## Appendix: Exchange stiffness and anisotropy from two retention barriers

### Data and task

Two isolated segments of one Co/Ni racetrack are 20 nm wide and 2 nm thick. Their energy barriers $B$ against reversal are taken from the slope of $\ln\tau$ against $1/T$, with retention time $\tau=\tau_0\exp(B/k_BT)$ and constant $\tau_0$ and $B$. The values were made for this exercise and rounded as data are.

| Segment | Length (nm) | Barrier (eV) |
|---|---|---|
| 1 | 20 | 0.75 ± 0.01 |
| 2 | 40 | 1.27 ± 0.01 |

The section $S$ has a relative uncertainty of 3%. All uncertainties are standard and independent; the lengths are taken as error-free. Sought are the exchange stiffness $A$ and the effective uniaxial anisotropy $K$, which contains the demagnetising energy in a local approximation.

### Barrier of a finite strip

Let the magnetisation vary along the length alone, at angle $\theta=\pi/2+\varphi$ to the easy axis. With $\delta=\sqrt{A/K}$, $u=x/\delta$ and $\lambda=L/\delta$, the energy of a planar state above the uniform minima is

$$
U=S\sqrt{AK}\int_{-\lambda/2}^{\lambda/2}\left(\varphi'^2+\cos^2\varphi\right)du .
$$

Free ends require $\varphi'=0$ there. They also make the conserved exchange current about the easy axis vanish, so every stationary state lies in a plane containing that axis. Stationarity gives $\varphi''=-\sin\varphi\cos\varphi$, hence

$$
\varphi'^2=k^2-\sin^2\varphi ,
$$

where $k$ is the sine of the largest $\varphi$. For one monotone swing between the ends, put $\sin\varphi=k\sin t$. Then $du=dt/\sqrt{1-k^2\sin^2t}$, with $t$ running from $-\pi/2$ to $\pi/2$, and

$$
\lambda=2\mathcal K(k),\qquad
U=S\sqrt{AK}\,e,\qquad
e=4\mathcal E(k)-2(1-k^2)\mathcal K(k).
$$

Here $\mathcal K$ and $\mathcal E$ are the complete elliptic integrals of the first and second kind with modulus $k$. Since $\mathcal K>\pi/2$ for $0<k<1$, this state requires $L>\pi\delta$.

Differentiation with respect to $k$ gives

$$
\frac{de}{d\lambda}=1-k^2,\qquad
\frac{d}{d\lambda}\frac{e}{\lambda}=-\frac{4[\mathcal E-(1-k^2)\mathcal K]}{\lambda^2}<0 .
$$

The bracket is positive because it equals $\int_0^{\pi/2}k^2\cos^2t\,(1-k^2\sin^2t)^{-1/2}dt$. At $\lambda=\pi$, $e=\pi$. Therefore $e<\lambda$ beyond this length, and the single swing lies below the uniform hard-axis state, whose energy is $KSL$. A state with $n\ge2$ swings has energy $n\,e(\lambda/n)>e(\lambda)$ in the same unit. The single swing is thus the lowest stationary state above the minima, and by the mountain-pass theorem no reversal path has a lower maximum.

A path with this maximum exists. The perturbation $v=\cos\varphi$ satisfies the free-end condition and

$$
-v''-\cos(2\varphi)\,v=-(1-k^2)v,
$$

so the energy falls along $\pm v$. The two downhill flows are images under $x\to-x$, $\varphi\to-\varphi$ and end in opposite minima. Hence

$$
B=\begin{cases}KSL,&L\le\pi\delta,\\ S\sqrt{AK}\,[4\mathcal E(k)-2(1-k^2)\mathcal K(k)],&L>\pi\delta.\end{cases}
$$

In the first case no swing state exists, and rigid rotation attains the barrier. As $L\to\infty$, $k\to1$ and $B\to4S\sqrt{AK}$, the wall energy.

### Inversion

The data have $L_2=2L_1$ and $B_2/B_1=$ 1.69. If both segments reversed uniformly, this ratio would be 2. If both reversed non-uniformly, $B_2<4S\sqrt{AK}$ and $B_1>\pi S\sqrt{AK}$ would put it below $4/\pi$. It lies between these values, so segment 1 reverses uniformly and segment 2 non-uniformly. Consequently

$$
K=\frac{B_1}{SL_1},\qquad
\frac{2\mathcal E(k)}{\mathcal K(k)}-1+k^2=\frac{B_2L_1}{B_1L_2}.
$$

The left side of the second equation is $e/\lambda$, which falls from 1 to 0 as $k$ goes from 0 to 1, so the root is unique. It is $k^2=$ 0.796, with $\lambda=$ 4.50. Then $\delta=L_2/\lambda$ and $A=K\delta^2$.

### Propagation of errors

Define $p=\lambda(1-k^2)/e$, the logarithmic slope of $e(\lambda)$. To first order,

$$
\frac{dB_2}{B_2}=\frac{dS}{S}+\frac{1-p}{2}\frac{dA}{A}+\frac{1+p}{2}\frac{dK}{K},\qquad
\frac{dK}{K}=\frac{dB_1}{B_1}-\frac{dS}{S}.
$$

Elimination of $dK$ yields

$$
\frac{dA}{A}=\frac{2}{1-p}\frac{dB_2}{B_2}-\frac{1+p}{1-p}\frac{dB_1}{B_1}-\frac{dS}{S},\qquad
\frac{d\delta}{\delta}=\frac{1}{1-p}\left(\frac{dB_2}{B_2}-\frac{dB_1}{B_1}\right).
$$

The section error cancels in $\delta$. Here $p=$ 0.241; adding the independent terms in quadrature gives the following results.

| Quantity | Value | Relative uncertainty (%) |
|---|---|---|
| $K$ (J/m³) | 1.50 × 10⁵ | 3.3 |
| $A$ (J/m) | 1.19 × 10⁻¹¹ | 4.2 |
| $\delta$ (nm) | 8.89 | 2.0 |

The crossover length $\pi\delta$ is 27.9 nm, between the two segment lengths. The wall energy, the upper bound on the barrier at this section, is 1.33 eV.

The barrier $B$ is plotted against the segment length $L$, with the width of 20 nm, the thickness of 2 nm and the tabulated $A$ and $K$ held fixed. Up to $\pi\delta$ it follows the uniform-rotation line $KSL$; beyond, it bends below that line and approaches the wall energy. The two data points lie on the curve because they were used to determine $A$ and $K$.

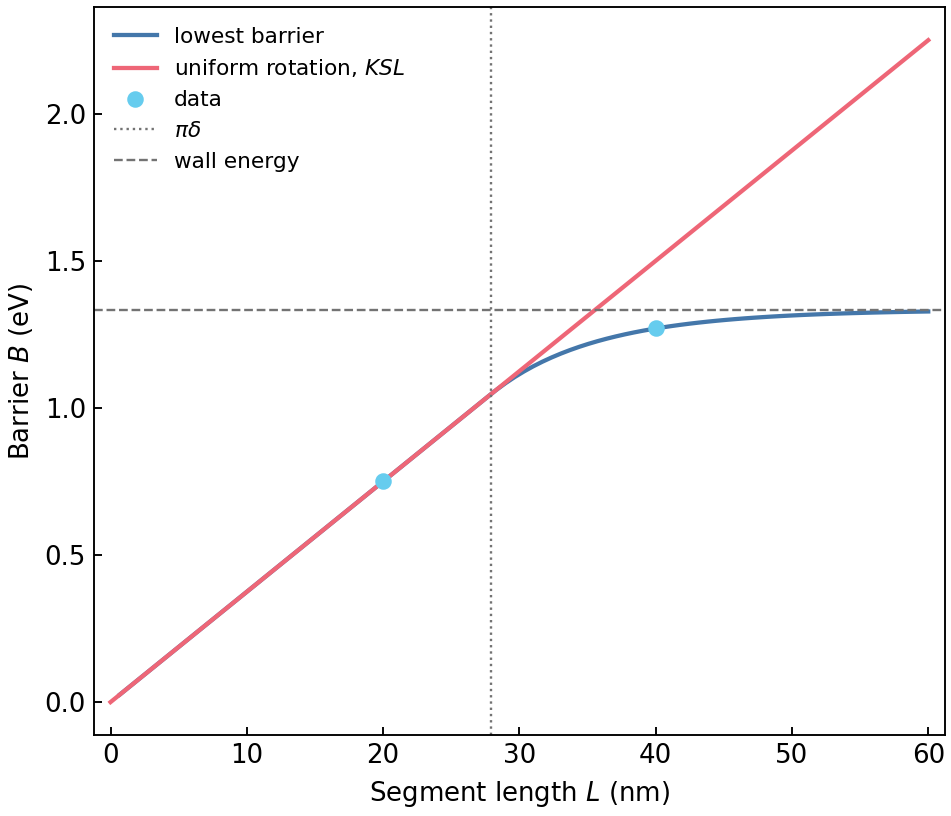

Uniform rotation would assign segment 2 the barrier $2B_1$. At 300 K and equal $\tau_0$, this would overestimate its retention time by the factor $\exp[(2B_1-B_2)/k_BT]=$ 7300. The natural logarithm of this factor has the standard uncertainty $\sqrt{4u^2(B_1)+u^2(B_2)}/k_BT=$ 0.86.